# Working notes: the steady hydrated layer under a polished oxide surface

Water enters silica from the slurry while polishing removes the silica that holds it. I want the water profile that results when these two processes balance, the depth and amount of water it contains, and the time needed to reach it.

My premises are:

- The oxide is rigid, uniform and semi-infinite, and water moves in one dimension.
- $C$ counts water molecules per volume of oxide. All of them are mobile, with a constant diffusivity $D>0$.
- The slurry holds the content just inside the surface at a constant $C_s$.
- The surface recedes at a constant rate $V>0$ during polishing.
- The oxide is dry far below the surface.

The depth $x$ is measured from the present surface into the oxide. Fluxes are positive into the oxide.

## Problem 1. The diffusion equation seen from the receding surface

**Task.** Rewrite the diffusion equation in the coordinate $x$ and find the water flux relative to the surface.

**Solution.** Let $z$ be a coordinate fixed in the oxide, with the surface at $z=0$ when $t=0$. In this coordinate the oxide is at rest, so Fick's laws give

$$\left(\frac{\partial C}{\partial t}\right)_z = D\,\frac{\partial^2 C}{\partial z^2}.$$

At time $t$ the surface is at $z=Vt$, so $x=z-Vt$. A point at fixed $x$ moves through the oxide at speed $V$, and the chain rule gives

$$\left(\frac{\partial C}{\partial t}\right)_x=\left(\frac{\partial C}{\partial t}\right)_z+V\,\frac{\partial C}{\partial z}.$$

At fixed time $\partial/\partial z=\partial/\partial x$. Therefore

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2}+V\,\frac{\partial C}{\partial x}.$$

I can write this as $\partial C/\partial t=-\partial J/\partial x$ with

$$J=-D\,\frac{\partial C}{\partial x}-VC.$$

The first term is diffusion into the oxide. The second is water carried towards the surface by the oxide itself, which moves at velocity $-V$ in this frame.

## Problem 2. The steady profile

**Task.** Find the time-independent profile with $C(0)=C_s$ and $C\to0$ at great depth. Then check what happens without removal.

**Solution.** In the steady state $\partial J/\partial x=0$, so $J$ has the same value at every depth. Far below the surface $VC\to0$, which leaves $dC/dx\to-J/D$. If $J$ were not zero, $C$ would change linearly without bound there and could not tend to zero. Hence $J=0$ at every depth, and

$$D\,\frac{dC}{dx}=-VC.$$

Separating variables and using the surface value gives

$$\boxed{C(x)=C_s\,e^{-Vx/D}}$$

At each depth, inward diffusion cancels the outward transport by the moving oxide.

For $V=0$ the steady equation is $C''=0$, with solution $C=A+Bx$. The condition at great depth requires $A=B=0$, while the surface requires $A=C_s$. With $C_s>0$ these conflict, so a semi-infinite oxide has no steady profile of this kind without removal. The recession of the surface is what makes the layer finite.

## Problem 3. Depth, inventory and throughput

**Task.** Give the hydrated depth a definite meaning. Find the water inventory per area, the rate at which water passes through the layer, and the mean residence time.

**Solution.** I define the hydrated depth as the distance over which $C$ falls by a factor $e$:

$$\ell=\frac{D}{V}.$$

The inventory per area is

$$M_\infty=\int_0^\infty C_s e^{-x/\ell}\,dx=C_s\ell=\frac{C_sD}{V}.$$

The mean depth of the water molecules is the first moment divided by the inventory:

$$\langle x\rangle=\frac{C_s\ell^2}{C_s\ell}=\ell.$$

The same length is therefore both the $1/e$ depth and the mean depth. It is not the bottom of the layer, because the profile has no sharp edge. The fraction of the inventory between the surface and depth $d$ is $1-e^{-d/\ell}$, so a chosen fraction $f$ lies above

$$d_f=-\ell\ln(1-f).$$

For the throughput I evaluate the diffusive flux at the surface:

$$-D\left.\frac{dC}{dx}\right|_{0}=\frac{DC_s}{\ell}=VC_s.$$

Removal takes away a volume $V$ of oxide per area and time, with water content $C_s$. It thus carries off $VC_s$, which equals the uptake. The mean residence time is inventory divided by throughput:

$$t_r=\frac{M_\infty}{VC_s}=\frac{D}{V^2}.$$

At fixed $D$ and $C_s$, doubling the removal rate halves the depth and the inventory, doubles the throughput, and cuts the residence time to one quarter.

## Problem 4. How much oxide must go before the profile is steady

**Task.** Start with dry oxide and switch on the slurry and the removal together at $t=0$. Find the inventory as a function of time.

**Solution.** I scale with the quantities just found:

$$y=\frac{x}{\ell},\qquad s=\frac{t}{t_r}=\frac{Vt}{\ell},\qquad u=\frac{C}{C_s}.$$

The variable $s$ is also the removed thickness in units of $\ell$. The equation of Problem 1 becomes

$$u_s=u_{yy}+u_y,\qquad u(0,s)=1,\qquad u(y,0)=0\ \text{ for } y>0.$$

I need two solutions to combine. In the coordinate fixed in the oxide, $\operatorname{erfc}\!\big(z/\sqrt{4Dt}\big)$ solves the diffusion equation. Since $z=x+Vt$, this gives the first solution,

$$\operatorname{erfc}\frac{y+s}{2\sqrt s}.$$

For the second I put $u=e^{-y}w$. The equation turns into $w_s=w_{yy}-w_y$, which has the opposite drift. It is solved by $w=\operatorname{erfc}\frac{y-s}{2\sqrt s}$. Half the sum of the two solutions is

$$u=\frac12\left[\operatorname{erfc}\frac{y+s}{2\sqrt s}+e^{-y}\operatorname{erfc}\frac{y-s}{2\sqrt s}\right].$$

At $y=0$ the identity $\operatorname{erfc}(q)+\operatorname{erfc}(-q)=2$ gives $u=1$. For $s\to0$ at fixed $y>0$ both terms vanish. Both conditions are met, and the maximum principle makes this the unique bounded solution. For $s\to\infty$ at fixed $y$ the first term vanishes and the second tends to $2e^{-y}$, so $u\to e^{-y}$, the steady profile.

Now let $m(s)=\int_0^\infty u\,dy=M/M_\infty$. Integrating the equation over depth gives

$$\frac{dm}{ds}=-u_y(0,s)-1=\frac{e^{-s/4}}{\sqrt{\pi s}}-\frac12\operatorname{erfc}\frac{\sqrt s}{2}.$$

The first term integrates from $0$ to $s$ to $2\operatorname{erf}(\sqrt s/2)$. For the second, integration by parts gives

$$\int_0^s\frac12\operatorname{erfc}\frac{\sqrt r}{2}\,dr=\frac s2\operatorname{erfc}\frac{\sqrt s}{2}-\sqrt{\frac s\pi}\,e^{-s/4}+\operatorname{erf}\frac{\sqrt s}{2}.$$

With $m(0)=0$ the result is

$$m(s)=\operatorname{erf}\frac{\sqrt s}{2}+\sqrt{\frac s\pi}\,e^{-s/4}-\frac s2\operatorname{erfc}\frac{\sqrt s}{2}.$$

The inventory rises throughout. To see this, set $q=\sqrt s/2$ and use

$$\int_q^\infty e^{-r^2}dr<\int_q^\infty\frac rq\,e^{-r^2}dr=\frac{e^{-q^2}}{2q}.$$

This means $\operatorname{erfc}q<e^{-q^2}/(q\sqrt\pi)$, which makes $dm/ds$ positive. Since $m\to1$, the inventory approaches $M_\infty$ from below.

Solving $m(s)=$ 0.99 numerically gives $s=$ 8.39. The inventory thus reaches that fraction of its steady value once a thickness of 8.39 $\ell$ has been removed. In these units the answer contains neither $D$ nor $V$ separately.

## Problem 5. What happens if removal stops and the surface stays wet

**Task.** Begin with the steady profile, set the removal rate to zero, and keep the surface content at $C_s$. Find how the inventory grows.

**Solution.** I keep $\ell$ and $t_r$ from the polishing period as units and restart $s=t/t_r$ at the stop. With no recession,

$$u_s=u_{yy},\qquad u(0,s)=1,\qquad u(y,0)=e^{-y}.$$

Putting $u=e^{s-y}g$ gives $g_s=g_{yy}-2g_y$, which is solved by $g=\operatorname{erfc}\!\big(\sqrt s-\tfrac{y}{2\sqrt s}\big)$. Replacing $y$ by $-y$ gives another solution of the diffusion equation. Half the difference of the two vanishes at $y=0$, and I add the solution $\operatorname{erfc}\frac{y}{2\sqrt s}$ to supply the surface value:

$$u=\operatorname{erfc}\frac{y}{2\sqrt s}+\frac{e^{s}}{2}\left[e^{-y}\operatorname{erfc}\!\Big(\sqrt s-\frac{y}{2\sqrt s}\Big)-e^{y}\operatorname{erfc}\!\Big(\sqrt s+\frac{y}{2\sqrt s}\Big)\right].$$

As $s\to0$ at fixed $y>0$, the first and last terms vanish. The middle one tends to $e^{-y}$, as required.

In the surface slope the terms in $1/\sqrt{\pi s}$ cancel, leaving

$$-u_y(0,s)=e^s\operatorname{erfc}\sqrt s.$$

At $s=0$ this equals 1. In ordinary units the uptake starts at $VC_s$, the value it had during polishing, but the matching loss has stopped.

The derivative of $e^s\operatorname{erfc}\sqrt s$ is $e^s\operatorname{erfc}\sqrt s-1/\sqrt{\pi s}$. Integrating the uptake from the starting inventory $m=1$ therefore gives

$$\frac{M}{M_\infty}=e^s\operatorname{erfc}\sqrt s+2\sqrt{\frac s\pi}.$$

This ratio equals 2 at $s=$ 2.21. A wet stop of 2.21 residence times doubles the water in the oxide.

## Problem 6. Thermal SiO₂ polished with fumed silica

**Task.** A thermal SiO₂ film is polished with a fumed-silica slurry at pH 11. The exercise specifies that 150 nm is removed uniformly in 60 s. Find the steady profile, its depth and its inventory. Check that the polish is long enough to establish it, then find the effect of leaving the surface wet for 10 s after removal stops.

**Solution.** I treat the film as a model oxide that is initially dry. Its assumed water diffusivity is $D=$ 10⁻¹³ cm²/s and its assumed surface content is $C_s=$ 10²¹ cm⁻³. In this model the slurry and its pH act through $C_s$, $D$ and $V$. The numbers below belong to the model with these assumed values.

**Rate and depth.** The removal rate is

$V=$ 2.50 nm/s,

and the hydrated depth is

$\ell=D/V=$ 4 nm.

The profile is $C(x)=C_se^{-x/\ell}$, with these values:

| Depth below the surface (nm) | Water content (cm⁻³) |
|---|---|
| 2 | 6.07 × 10²⁰ |
| 5 | 2.87 × 10²⁰ |
| 10 | 8.21 × 10¹⁹ |
| 20 | 6.74 × 10¹⁸ |

A fraction 0.99 of the water lies within 18.4 nm of the surface.

**Inventory and throughput.** The water held per area is

$M_\infty=C_sD/V=$ 4.00 × 10¹⁴ cm⁻².

The surface takes up and loses $VC_s=$ 2.50 × 10¹⁴ cm⁻² s⁻¹. The mean residence time is $D/V^2=$ 1.60 s.

**Is the profile steady at the end of the polish?** By Problem 4, a fraction 0.99 of the steady inventory is reached after removing 33.6 nm, which takes 13.4 s. The polish removes more than that. At its end $s=$ 37.5, and the inventory falls short of $M_\infty$ by a fraction of 1.3 × 10⁻⁶. The steady formulas therefore describe the model layer at the end of the polish.

**The wet stop.** If removal stops while the slurry still holds the surface at $C_s$, Problem 5 applies. The inventory doubles in 3.53 s. After 10 s it is 3.03 times the steady value, or 1.21 × 10¹⁵ cm⁻².

All three curves start from the same surface value, but the water reaches deeper the longer the surface stays wet after removal stops. They show $C/C_s$ against depth for the steady polishing profile and for wet stops of 3.53 s, when the inventory has doubled, and 10 s. The diffusivity is held at $D=$ 10⁻¹³ cm²/s, and the removal rate before the stop is $V=$ 2.50 nm/s.

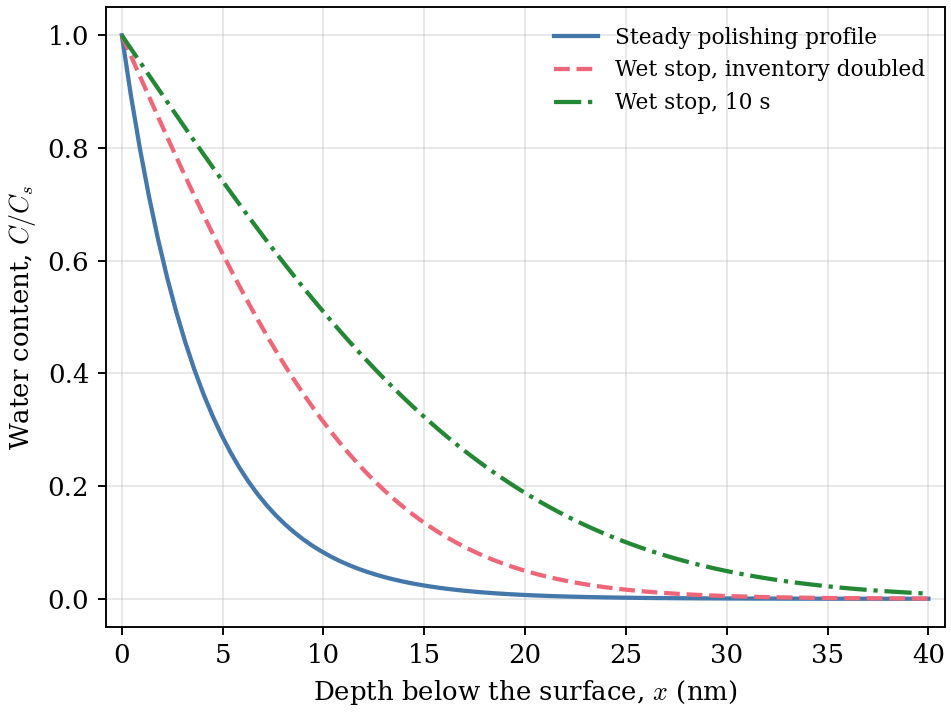

To find the inventory left by polishing itself, I must therefore count the wet time after removal stops. The polishing value is $C_sD/V$, and the later uptake adds to it.